Why does a resonant pulse of any shape give P = sin²(A/2)?

Question

I want to invert an atom on the Sr 698 nm clock line with a Blackman pulse, with the laser on resonance. I can solve the two-level problem for a constant Rabi frequency Ω, which gives the excitation probability sin²(Ωt/2). For a shaped pulse the Hamiltonian depends on time, so I would expect a time-ordered exponential. Can I just replace Ωt by the area A = ∫Ω(t) dt, and if so, why? What peak Rabi frequency does the Blackman pulse need, and how much population stays behind if the area is slightly off?

Answer

You can, under the premises listed below. On resonance the Hamiltonian in the rotating frame is one fixed operator multiplied by a real function of time. Its values at different times therefore commute, and the evolution depends on the envelope through its integral alone.

1. Premises and conventions

(a) The atom has two orthonormal states |g⟩ and |e⟩ with energies 0 and ħω₀, and ω₀ stays constant during the pulse. The atom is at a fixed position and obeys the Schrödinger equation, without decay or dephasing.

(b) The laser has a constant angular frequency ω and a constant phase φ. With θ(t) = ωt + φ and σx = |g⟩⟨e| + |e⟩⟨g|, the Hamiltonian is

H_lab(t) = ħω₀ |e⟩⟨e| + ħΩ(t) cos θ(t) σx.   (1)

This defines the Rabi frequency Ω(t), an angular frequency, which is taken proportional to the field amplitude at the atom. The envelope Ω(t) is real, bounded and piecewise continuous, and it vanishes outside 0 ≤ t ≤ T. It may change sign.

(c) The rotating-wave approximation is adopted: in the frame rotating with the laser, terms containing exp(±2iθ) are dropped.

(d) The detuning Δ = ω − ω₀ is zero. I keep Δ in section 2 to show where this premise enters.

(e) The atom is in |g⟩ at t = 0.

2. The rotating frame and the commutator

Write the state as

|ψ(t)⟩ = c_g(t) |g⟩ + c_e(t) exp(−iθ) |e⟩.

The extra factor has modulus 1, so |c_g|² and |c_e|² are the populations of the two levels. Insert this into iħ d|ψ⟩/dt = H_lab|ψ⟩, use dθ/dt = ω, and project on ⟨g| and ⟨e|:

i dc_g/dt = Ω cos θ exp(−iθ) c_e,
i dc_e/dt + ω c_e = ω₀ c_e + Ω cos θ exp(iθ) c_g.

Since cos θ exp(±iθ) = [1 + exp(±2iθ)]/2, premise (c) replaces each of these products by 1/2. What remains is

i dc_g/dt = (Ω/2) c_e,
i dc_e/dt = (Ω/2) c_g − Δ c_e.   (2)

This is a Schrödinger equation for the pair (c_g, c_e), with the Hamiltonian

H(t) = (ħΩ(t)/2) σx − ħΔ |e⟩⟨e|.   (3)

Now compare H at two times t₁ and t₂. Each of the two operators in (3) commutes with itself, so the commutator consists of the cross terms. With [σx, |e⟩⟨e|] = |g⟩⟨e| − |e⟩⟨g|, they add up to

[H(t₁), H(t₂)] = (ħ²Δ/2) [Ω(t₂) − Ω(t₁)] (|g⟩⟨e| − |e⟩⟨g|).   (4)

The right side vanishes if Ω(t₁) = Ω(t₂), which covers your constant pulse. It also vanishes for every envelope and every pair of times if Δ = 0. From here on premise (d) applies, and

H(t) = (ħΩ(t)/2) σx.   (5)

3. Solving the equations for an arbitrary envelope

The eigenvectors of (5) are (|g⟩ ± |e⟩)/√2, with eigenvalues ±ħΩ(t)/2. The eigenvalues depend on time, but the eigenvectors do not. Define the amplitudes along them,

c₊ = (c_g + c_e)/√2,   c₋ = (c_g − c_e)/√2.

Adding and subtracting the two equations (2) at Δ = 0 separates them:

i dc₊/dt = (Ω/2) c₊,   i dc₋/dt = −(Ω/2) c₋.   (6)

Define the area accumulated up to time t,

A(t) = ∫₀ᵗ Ω(t′) dt′,

so that A(0) = 0 and dA/dt = Ω wherever Ω is continuous. By the product rule and (6),

d/dt [exp(iA/2) c₊] = exp(iA/2) [(iΩ/2) c₊ − (iΩ/2) c₊] = 0,

and in the same way exp(−iA/2) c₋ has zero derivative. The area and the amplitudes are continuous across any jump of Ω, so both products are constant throughout the pulse. The unique solution is therefore

c₊(t) = exp(−iA(t)/2) c₊(0),   c₋(t) = exp(iA(t)/2) c₋(0).

This gives the area its meaning: it is the relative phase accumulated between the two eigenvectors of σx. Transform back with c_g = (c₊ + c₋)/√2 and c_e = (c₊ − c₋)/√2:

c_g(t) = cos(A(t)/2) c_g(0) − i sin(A(t)/2) c_e(0),
c_e(t) = −i sin(A(t)/2) c_g(0) + cos(A(t)/2) c_e(0).

Equivalently, with 𝟙 the identity, the evolution operator in the rotating frame is

U(t) = cos(A(t)/2) 𝟙 − i sin(A(t)/2) σx.   (7)

Premise (e) sets c_g(0) = 1 and c_e(0) = 0, so the excited population at time t is P(t) = sin²(A(t)/2). Writing A without an argument for the total area A(T), the population after the pulse is

P = sin²(A/2),   A = ∫₀ᵀ Ω(t) dt.   (8)

This is the pulse-area theorem, valid under premises (a) to (e). Under these premises, two envelopes of equal area have the same U(T), and so they act identically on every initial state.

A pulse with A = π/2 gives equal populations. A pulse with A = π takes |g⟩ to −i|e⟩, a complete inversion. A pulse with A = 2π gives U = −𝟙 and restores the populations. The area is a signed integral, so an envelope whose positive and negative lobes cancel gives U = 𝟙. For constant Ω, (8) reduces to your sin²(ΩT/2).

4. Where the time ordering went

The time-ordered exponential is the series obtained by iterating the integral form of the Schrödinger equation,

U(t) = 𝟙 − (i/ħ) ∫₀ᵗ H(t′) U(t′) dt′.

By (5), each iteration supplies the same operator σx, which comes out of the integrals. The series is

U(t) = Σₙ (−iσx/2)ⁿ Jₙ(t),

where n runs from 0 to ∞ and the ordered integrals obey

J₀ = 1,   Jₙ(t) = ∫₀ᵗ Ω(t′) Jₙ₋₁(t′) dt′.

I claim that Jₙ(t) = A(t)ⁿ/n!. This holds for n = 0. If it holds for n − 1, the integrand is (dA/dt′) A(t′)ⁿ⁻¹/(n − 1)!, which is the derivative of A(t′)ⁿ/n!. Since A(0) = 0, the claim follows for n. The series is thus an ordinary exponential,

U(t) = exp(−iA(t) σx/2).

Because σx² = 𝟙, its even terms sum to cos(A(t)/2) 𝟙 and its odd terms to −i sin(A(t)/2) σx. This is (7) again.

5. A π pulse with an area error

Let the area be A = π(1 + ε), where ε is the fractional error. Then (8) gives

P = sin²(π/2 + πε/2) = cos²(πε/2),

and the population left in |g⟩ is

Q = 1 − P = sin²(πε/2).   (9)

Q is even in ε, so too much and too little area cost the same. Its expansion has no linear term:

Q = π²ε²/4 − π⁴ε⁴/48 + …

For |ε| ≤ 1, Q rises monotonically with |ε|. Within that range, a requirement Q ≤ η with 0 < η < 1 is equivalent to

|ε| ≤ ε_max = (2/π) arcsin √η.   (10)

To connect ε with the pulse settings, multiply the amplitude of a π pulse by 1 + a and stretch its duration by 1 + b, with both factors positive. The envelope becomes (1 + a) Ω(t/(1 + b)). Substituting t′ = t/(1 + b) in the area integral gives

1 + ε = (1 + a)(1 + b).

The shape has dropped out. Under these premises, all real envelopes of area π are equally sensitive to an error in the amplitude scale. The intensity is proportional to the square of the field amplitude, so a fractional intensity error δ at fixed duration gives

1 + ε = √(1 + δ).   (11)

6. The Blackman envelope

I take the Blackman shape to describe the field amplitude, and hence Ω. With x = t/T between 0 and 1,

Ω(t) = Ω₀ w(x),
w(x) = 21/50 − (1/2) cos 2πx + (2/25) cos 4πx.

Setting u = cos 2πx and using cos 4πx = 2u² − 1 gives w = (1 − u)(17 − 8u)/50. Both factors are non-negative and decrease with u on −1 ≤ u ≤ 1. So w vanishes at the two ends of the pulse, is positive between them, and has its maximum w = 1 at x = 1/2. Thus Ω₀ is the peak Rabi frequency.

Integrating term by term,

A(t) = Ω₀T [21x/50 − sin(2πx)/(4π) + sin(4πx)/(50π)].   (12)

Both sines vanish at x = 1, leaving A = 21Ω₀T/50. A π pulse therefore needs

Ω₀ = 50π/(21T).   (13)

A rectangular π pulse of the same duration needs Ω = π/T, so the Blackman peak is higher by the factor 50/21.

7. Numerical illustration

Model the Sr clock line as a two-level system obeying (a) to (e), with the given wavelength λ = 698 nm and an assumed pulse duration T = 10 ms. The following numbers belong to this model. The wavelength fixes the resonant laser frequency, ω/2π = c/λ = 4.30 × 10¹⁴ Hz with c the speed of light, and does not enter (8).

Equation (13) gives Ω₀ = 748 rad/s, or Ω₀/2π = 119 Hz. The rectangular π pulse of equal duration has Ω/2π = 50 Hz, so the Blackman pulse needs 5.67 times its intensity at the peak.

Now suppose the field amplitude is too high by an assumed 5% at unchanged duration, so that ε = 5%. Equation (12) and P(t) = sin²(A(t)/2) give the course of both pulses:

t/T | A(t)/π, correct pulse | P(t), correct pulse | P(t), amplitude too high
1/4 | 0.0605 | 0.0090 | 0.0099
1/2 | 0.5000 | 0.5000 | 0.5392
3/4 | 0.9395 | 0.9910 | 0.9995
1 | 1.0000 | 1.0000 | 0.9938

The stronger pulse reaches the area π, and with it complete inversion, at t = 7.67 ms. The rest of the pulse returns population to |g⟩. By (9) it leaves Q = 0.616% uninverted, compared with 0.617% from the quadratic term π²ε²/4.

The time t runs through the whole pulse, of duration T = 10 ms, in the plot of P(t) = sin²(A(t)/2) for the Blackman π pulse, the rectangular π pulse and the Blackman pulse with an amplitude 5% too high. The two π pulses excite the atom along different curves, but both end at P = 1 because their total areas are equal. The stronger pulse passes through complete inversion at the marked time and then falls back slightly, to P = 0.9938.

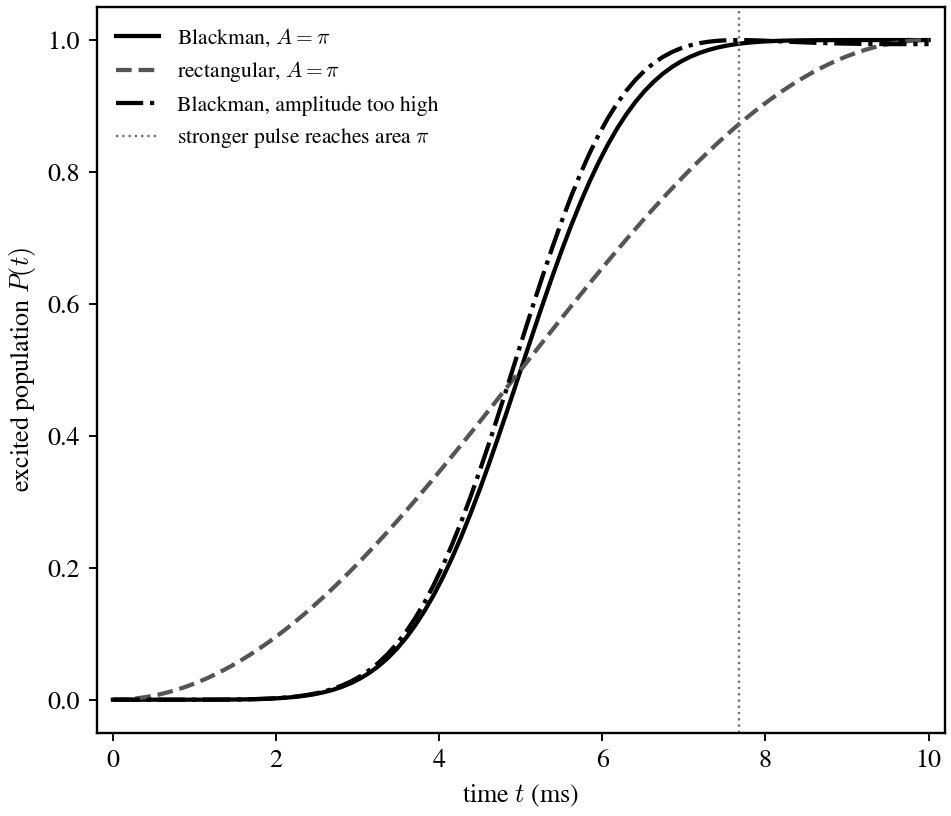

Finally, take as the target an uninverted fraction of at most η = 0.001. Equation (10) then allows an area error of up to ±2.01%. By (11), at fixed duration the laser intensity may lie between 3.99% below and 4.07% above its value for the correct π pulse.